\section*{The band gap as a standard Gibbs energy of pair formation}

\subsection*{Statement}

Let a semiconductor at temperature $T$ and constant pressure $P$ hold $n$ electrons and $p$ holes per unit volume, and let its band gap $E_g(T)$ be defined by the mass-action law
\begin{equation}
np=N_cN_v\,e^{-E_g(T)/kT},
\label{eq:ma}
\end{equation}
where $N_c$ and $N_v$ are the effective densities of states and $k$ is the Boltzmann constant. Under the premises listed below, $E_g(T)$ is the Gibbs energy needed to form one electron and one hole at the band edges. The entropy and enthalpy of this step are
\begin{equation}
\Delta S=-\left(\frac{\partial E_g}{\partial T}\right)_{P},\qquad
\Delta H=E_g-T\left(\frac{\partial E_g}{\partial T}\right)_{P}.
\label{eq:SH}
\end{equation}
For the Varshni form $E_g=E_0-\alpha T^2/(T+\beta)$, with positive $\alpha$ and $\beta$,
\begin{equation}
\Delta S=\frac{\alpha T(T+2\beta)}{(T+\beta)^2},\qquad
\Delta H=E_0+\frac{\alpha\beta T^2}{(T+\beta)^2}.
\label{eq:var}
\end{equation}
Let a localised acceptor $D$ release a hole by $D^0\to D^-+h$ with entropy $S_p$, and an electron by $D^-\to D^0+e$ with entropy $S_n$. Then
\begin{equation}
S_p+S_n=\Delta S .
\label{eq:sum}
\end{equation}
If the hole ionisation softens the lattice as the formation of a free pair does, in the sense made precise in Step 6, then $S_p=\Delta S$ and $S_n=0$. The acceptor level then keeps its distance from the conduction-band edge as the temperature changes.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Carriers are dilute, $n\ll N_c$ and $p\ll N_v$, and do not interact with each other. The crystal is neutral and homogeneous.
\item Near its edge each band has the density of states of an isotropic parabolic band. The masses $m_c$ and $m_v$ are density-of-states masses, which include the number of equivalent band extrema, and do not depend on $T$.
\item The volume $V$ used to count the states of carrier motion is fixed. Thermal expansion may still shift the band edges.
\item $\gamma_c(T,P)$ is the change in the Gibbs energy of the crystal when one electron is placed in one specified state at the conduction-band edge. $\gamma_v(T,P)$ is the change when one hole is placed in one specified state at the valence-band edge. The lattice is in thermal equilibrium before and after. Both quantities refer to the same electrostatic zero, which cancels in $\gamma_c+\gamma_v$.
\item $\Delta S$ and $\Delta H$ belong to carriers placed at the edges. The entropy and energy of carrier motion within the bands are counted separately, through $N_c$ and $N_v$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: states of motion.}
An electron with wave number $q$ has the energy $\hbar^2q^2/2m_c$ above the band edge. With two spin states, its Boltzmann sum per unit volume is
\begin{equation}
N_c=\frac{2}{(2\pi)^3}\int_0^\infty 4\pi q^2
e^{-\hbar^2q^2/2m_ckT}\,dq
=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:Nc}
\end{equation}
The integral follows from $\int_0^\infty q^2e^{-aq^2}dq=\sqrt{\pi}/(4a^{3/2})$ with $a=\hbar^2/2m_ckT$. The same calculation for holes gives $N_v$ with $m_v$ in place of $m_c$. Hence $N_cN_v\propto T^3$.

\paragraph{Step 2: Gibbs energy of the crystal with carriers.}
Fix the states occupied by $N_e$ electrons and $N_h$ holes. By premises 1 and 4, the sum over lattice states at constant pressure gives a Boltzmann factor with the Gibbs energy $G_0+N_e\gamma_c+N_h\gamma_v$ plus the energies of motion. The sum over carrier states then contributes the factor
\begin{equation}
\frac{(VN_c)^{N_e}}{N_e!}\,\frac{(VN_v)^{N_h}}{N_h!}.
\end{equation}
The factorials remove permutations of identical carriers, and diluteness permits multiple occupation of a state to be disregarded. Taking $-kT$ times the logarithm and using Stirling's formula for large $N_e$ and $N_h$ gives
\begin{align}
G={}&G_0+N_e\gamma_c+N_h\gamma_v
+kTN_e\left[\ln\frac{N_e}{VN_c}-1\right]\nonumber\\
&+kTN_h\left[\ln\frac{N_h}{VN_v}-1\right].
\label{eq:G}
\end{align}

\paragraph{Step 3: identification of the gap.}
Formation of a pair raises $N_e$ and $N_h$ together by one. Differentiating (\ref{eq:G}) along this direction, with $n=N_e/V$ and $p=N_h/V$, gives the reaction Gibbs energy
\begin{equation}
\Delta G_{\rm r}=\gamma_c+\gamma_v+kT\ln\frac{np}{N_cN_v}.
\label{eq:Gr}
\end{equation}
At equilibrium $G$ is stationary, so $\Delta G_{\rm r}=0$ and
\begin{equation}
np=N_cN_v\,e^{-(\gamma_c+\gamma_v)/kT}.
\end{equation}
Comparison with (\ref{eq:ma}) yields
\begin{equation}
E_g(T)=\gamma_c(T,P)+\gamma_v(T,P).
\label{eq:id}
\end{equation}
Thus $E_g$ is a Gibbs energy. It is also the standard value of $\Delta G_{\rm r}$: the logarithm in (\ref{eq:Gr}) vanishes at $n=N_c$ and $p=N_v$. This standard state is defined by extending the dilute law to those densities.

\paragraph{Step 4: entropy and enthalpy.}
By (\ref{eq:id}), $E_g$ is the difference between the Gibbs energies of two crystals, with and without the pair at the edges. Each obeys $S=-(\partial G/\partial T)_P$, so their difference obeys the first relation in (\ref{eq:SH}). The second follows from $\Delta H=E_g+T\Delta S$. Substitution in (\ref{eq:ma}) gives, at each temperature,
\begin{equation}
np=N_cN_v\,e^{\Delta S/k}\,e^{-\Delta H/kT}.
\label{eq:split}
\end{equation}

The standard densities themselves vary with temperature, so the contribution of carrier motion needs care. Differentiate (\ref{eq:Gr}) at fixed $n$ and $p$, use $N_cN_v\propto T^3$, and then set $n=N_c$ and $p=N_v$. The full entropy and enthalpy of a pair at the standard densities are
\begin{equation}
S_{\rm pair}=\Delta S+3k,\qquad H_{\rm pair}=\Delta H+3kT .
\label{eq:full}
\end{equation}
The added terms describe motion in the bands. Correspondingly,
\begin{equation}
kT^2\frac{d}{dT}\ln\frac{np}{N_cN_v}=\Delta H,\qquad
kT^2\frac{d\ln(np)}{dT}=\Delta H+3kT ,
\label{eq:vh}
\end{equation}
with the derivatives taken along equilibrium at constant pressure. An Arrhenius slope therefore yields $\Delta H$ after division by $N_cN_v$, and it does not yield $E_g$ at the temperature of measurement unless $\Delta S=0$.

For the Varshni form,
\begin{equation}
\frac{dE_g}{dT}
=-\alpha\,\frac{2T(T+\beta)-T^2}{(T+\beta)^2}
=-\frac{\alpha T(T+2\beta)}{(T+\beta)^2}.
\end{equation}
This proves the entropy in (\ref{eq:var}). The enthalpy becomes
\begin{align}
\Delta H&=E_0+\alpha T^2\,
\frac{(T+2\beta)-(T+\beta)}{(T+\beta)^2}\nonumber\\
&=E_0+\frac{\alpha\beta T^2}{(T+\beta)^2}.
\end{align}
As $T$ rises from zero without bound, $\Delta S$ rises from zero towards $\alpha$, and $\Delta H$ rises from $E_0$ towards $E_0+\alpha\beta$. Both rise steadily, since
\begin{equation}
\frac{d\Delta H}{dT}=T\frac{d\Delta S}{dT}
=\frac{2\alpha\beta^2T}{(T+\beta)^3}>0 .
\label{eq:rise}
\end{equation}
The gap falls while the enthalpy of pair formation grows.

\paragraph{Step 5: entropy from lattice softening.}
The source of $\Delta S$ can be displayed in a harmonic model. In this model the volume is fixed, is unchanged by the carriers, and does not vary with temperature. Changes in Gibbs and Helmholtz energy are then equal. A mode of angular frequency $\omega$ has the partition function
\begin{equation}
\sum_{j=0}^{\infty}e^{-\hbar\omega(j+1/2)/kT}
=\frac{1}{2\sinh(\hbar\omega/2kT)} ,
\end{equation}
and hence the free energy
\begin{equation}
f(\omega)=kT\ln\left[2\sinh\frac{\hbar\omega}{2kT}\right].
\label{eq:f}
\end{equation}
Let the pair change the frequencies from $\omega_i$ to $\omega_i'$ and the minimum of the potential energy by $E_{\rm st}$, which does not depend on $T$. Then
\begin{equation}
E_g=E_{\rm st}+\sum_i\left[f(\omega_i')-f(\omega_i)\right].
\label{eq:modes}
\end{equation}
With the mean phonon number $\bar n=1/(e^{\hbar\omega/kT}-1)$, differentiation of (\ref{eq:f}) gives
\begin{equation}
\frac{\partial f}{\partial\omega}=\hbar\left(\bar n+\tfrac12\right).
\label{eq:df}
\end{equation}
The entropy of the mode is $s=-\partial f/\partial T$, so
\begin{equation}
\frac{\partial s}{\partial\omega}=-\hbar\frac{\partial\bar n}{\partial T}<0 .
\end{equation}
Lower frequencies mean higher entropy. If the pair lowers some frequencies and raises none, $\Delta S$ is positive and the gap falls with temperature.

For $kT\gg\hbar\omega$, (\ref{eq:f}) becomes $f=kT\ln(\hbar\omega/kT)$. If this condition holds for the modes that change,
\begin{equation}
\Delta S=k\sum_i\ln\frac{\omega_i}{\omega_i'}
=k\ln\prod_i\frac{\omega_i}{\omega_i'} .
\label{eq:cl}
\end{equation}

The same model connects this Gibbs energy with an energy difference at fixed nuclear positions. Suppose that the pair changes the frequencies slightly and leaves the normal coordinates and their equilibrium positions unchanged. For a mode of mass $M$ and displacement $x$, the thermal mean of the added potential energy is
\begin{equation}
\tfrac12M(\omega'^2-\omega^2)\langle x^2\rangle ,\qquad
\langle x^2\rangle=\frac{\hbar}{M\omega}\left(\bar n+\tfrac12\right).
\end{equation}
To first order in $\omega'-\omega$ this equals $\hbar(\omega'-\omega)(\bar n+\frac12)$, which by (\ref{eq:df}) is the change in free energy. A gap defined as the thermal mean of energy differences at fixed nuclei thus agrees with the Gibbs energy to this order.

\paragraph{Step 6: a localised centre.}
Let $E_A$ be the acceptor level, and let $E_c$ and $E_v$ be the band edges on the same energy scale. The Gibbs energies of hole and electron release are
\begin{equation}
G_p=E_A-E_v,\qquad G_n=E_c-E_A .
\label{eq:levels}
\end{equation}
They leave out the electronic degeneracies $g_0$ and $g_-$ of the two charge states. To see where the degeneracies enter, let $N^0$ and $N^-$ be the numbers of neutral and charged centres, with a fixed sum. Their arrangement contributes
\begin{equation}
kT\left[N^-\ln\frac{N^-}{g_-}+N^0\ln\frac{N^0}{g_0}\right]
\end{equation}
to $G$, apart from a constant. Each hole release raises $N^-$ and $N_h$ by one and lowers $N^0$ by one. Setting the resulting change in $G$ to zero gives
\begin{equation}
\frac{N^-p}{N^0}=\frac{g_-}{g_0}\,N_v\,e^{-G_p/kT}.
\label{eq:ion}
\end{equation}

The reactions $D^0\to D^-+h$ and $D^-\to D^0+e$ add up to the formation of a free pair and restore the centre. Therefore $G_p+G_n=E_g$. Differentiation with respect to $T$ at constant pressure proves (\ref{eq:sum}).

Now compare the modes in the harmonic model. Let $\omega_i^0$ be the frequencies with $D^0$, and $\omega_i^{-h}$ those with $D^-$ and a free hole. A shift in equilibrium positions changes the minimum energy, which is independent of $T$, and so adds no entropy. The condition that hole release softens the lattice like pair formation is
\begin{equation}
\sum_i\left[s(\omega_i^{-h})-s(\omega_i^0)\right]
=\sum_i\left[s(\omega_i')-s(\omega_i)\right].
\label{eq:cond}
\end{equation}
Its left side is $S_p$ and its right side is $\Delta S$. Hence $S_p=\Delta S$, and (\ref{eq:sum}) gives $S_n=0$.

The deviation from this equality also follows. Let $\omega_i^-$ be the frequencies with $D^-$, and $\omega_i^{0e}$ those with $D^0$ and a free electron. For $kT\gg\hbar\omega$,
\begin{equation}
S_p-\Delta S=-S_n=-k\ln\prod_i\frac{\omega_i^-}{\omega_i^{0e}} .
\end{equation}
$S_p$ is near $\Delta S$ when the product is near one, that is, when the bound electron softens the lattice nearly as much as a free one.

If $S_p=\Delta S$ throughout an interval from $T_1$ to $T_2$, integration of the entropies gives
\begin{equation}
G_p(T_2)-G_p(T_1)=E_g(T_2)-E_g(T_1),
\label{eq:track}
\end{equation}
and $G_n$ is constant. The enthalpy of hole release is $H_p=G_p+T\Delta S$. This completes the proof.

\subsection*{Numerical illustration: a gold acceptor on a vacant silicon site}

The compiled fundamental gap of silicon is 1.12 eV at 300 K (Wing 2021). A model crystal is given this gap at that temperature and a Varshni dependence with the assumed parameters $\alpha=$ 0.5 meV/K and $\beta=$ 600 K. A gold atom on a vacant site is modelled as an acceptor with an assumed $G_p=$ 0.6 eV at 300 K. The equality $S_p=\Delta S$ is assumed between 300 K and 400 K. The results belong to this model.

The gap at 300 K fixes $E_0=$ 1.17 eV. Equations (\ref{eq:var}) and (\ref{eq:track}) then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 300 K & 400 K\\
\hline
$E_g$ (eV) & 1.120 & 1.090\\
$\Delta S/k$ & 3.22 & 3.71\\
$\Delta H$ (eV) & 1.203 & 1.218\\
$G_p$ (eV) & 0.600 & 0.570\\
$H_p$ (eV) & 0.683 & 0.698\\
$G_n$ (eV) & 0.520 & 0.520\\
\hline
\end{tabular}
\end{center}

At 300 K the entropy factor $e^{\Delta S/k}$ in (\ref{eq:split}) is 25.1. The same factor multiplies $e^{-H_p/kT}$ in the hole ionisation of the acceptor.

The gap falls and the enthalpy of pair formation rises from their common value $E_0$ at $T=0$, and the separation $T\Delta S$ between them widens with temperature. The curves show $E_g$ and $\Delta H$ of the model crystal against $T$, with $E_0=$ 1.17 eV, $\alpha=$ 0.5 meV/K and $\beta=$ 600 K held fixed.

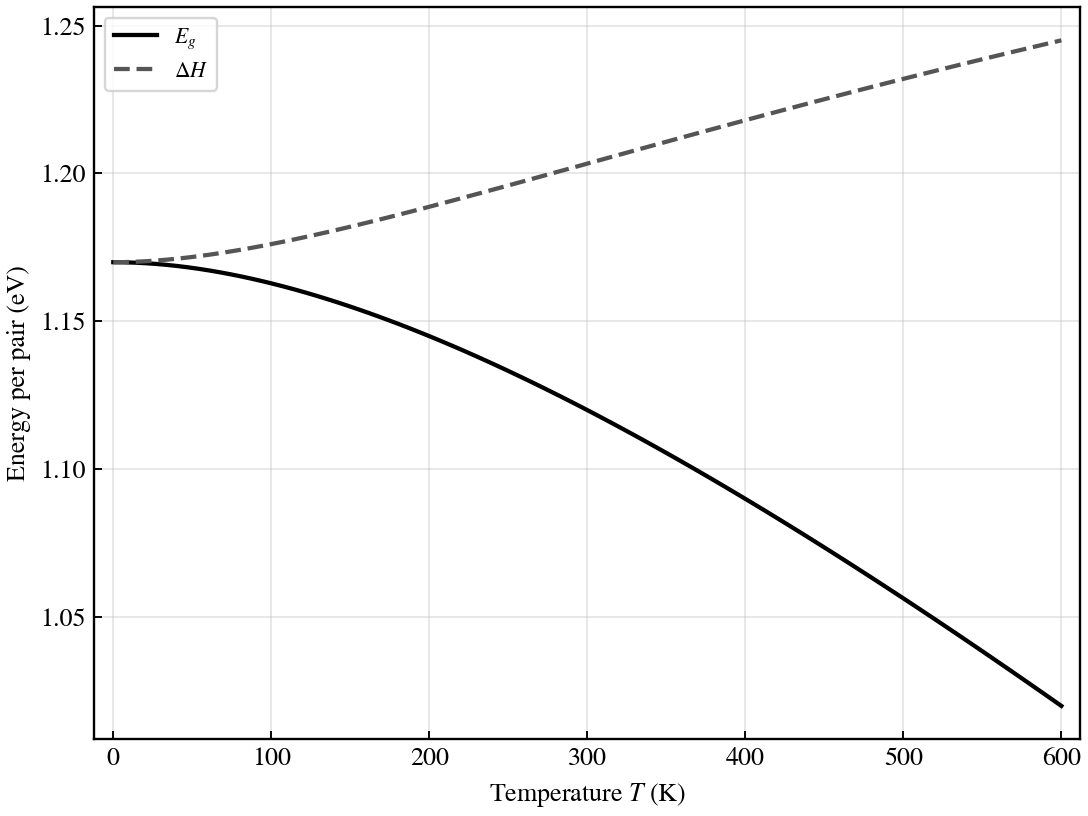

Let $K_p=e^{-G_p/kT}$, which by (\ref{eq:ion}) is the ionisation ratio after removal of $N_v$ and the degeneracies. Its Arrhenius energy between the two temperatures is
\begin{equation}
E_a=\frac{k\ln[K_p(T_2)/K_p(T_1)]}{1/T_1-1/T_2}.
\end{equation}
The result is 0.690 eV. It lies between the two values of $H_p$, because $d(G_p/T)/d(1/T)=H_p$ makes $E_a$ the mean of $H_p$ over $1/T$. It exceeds $G_p$ at both temperatures. Keeping $G_p$ at its 300 K value would make $K_p$ at 400 K too small by a factor of 2.39.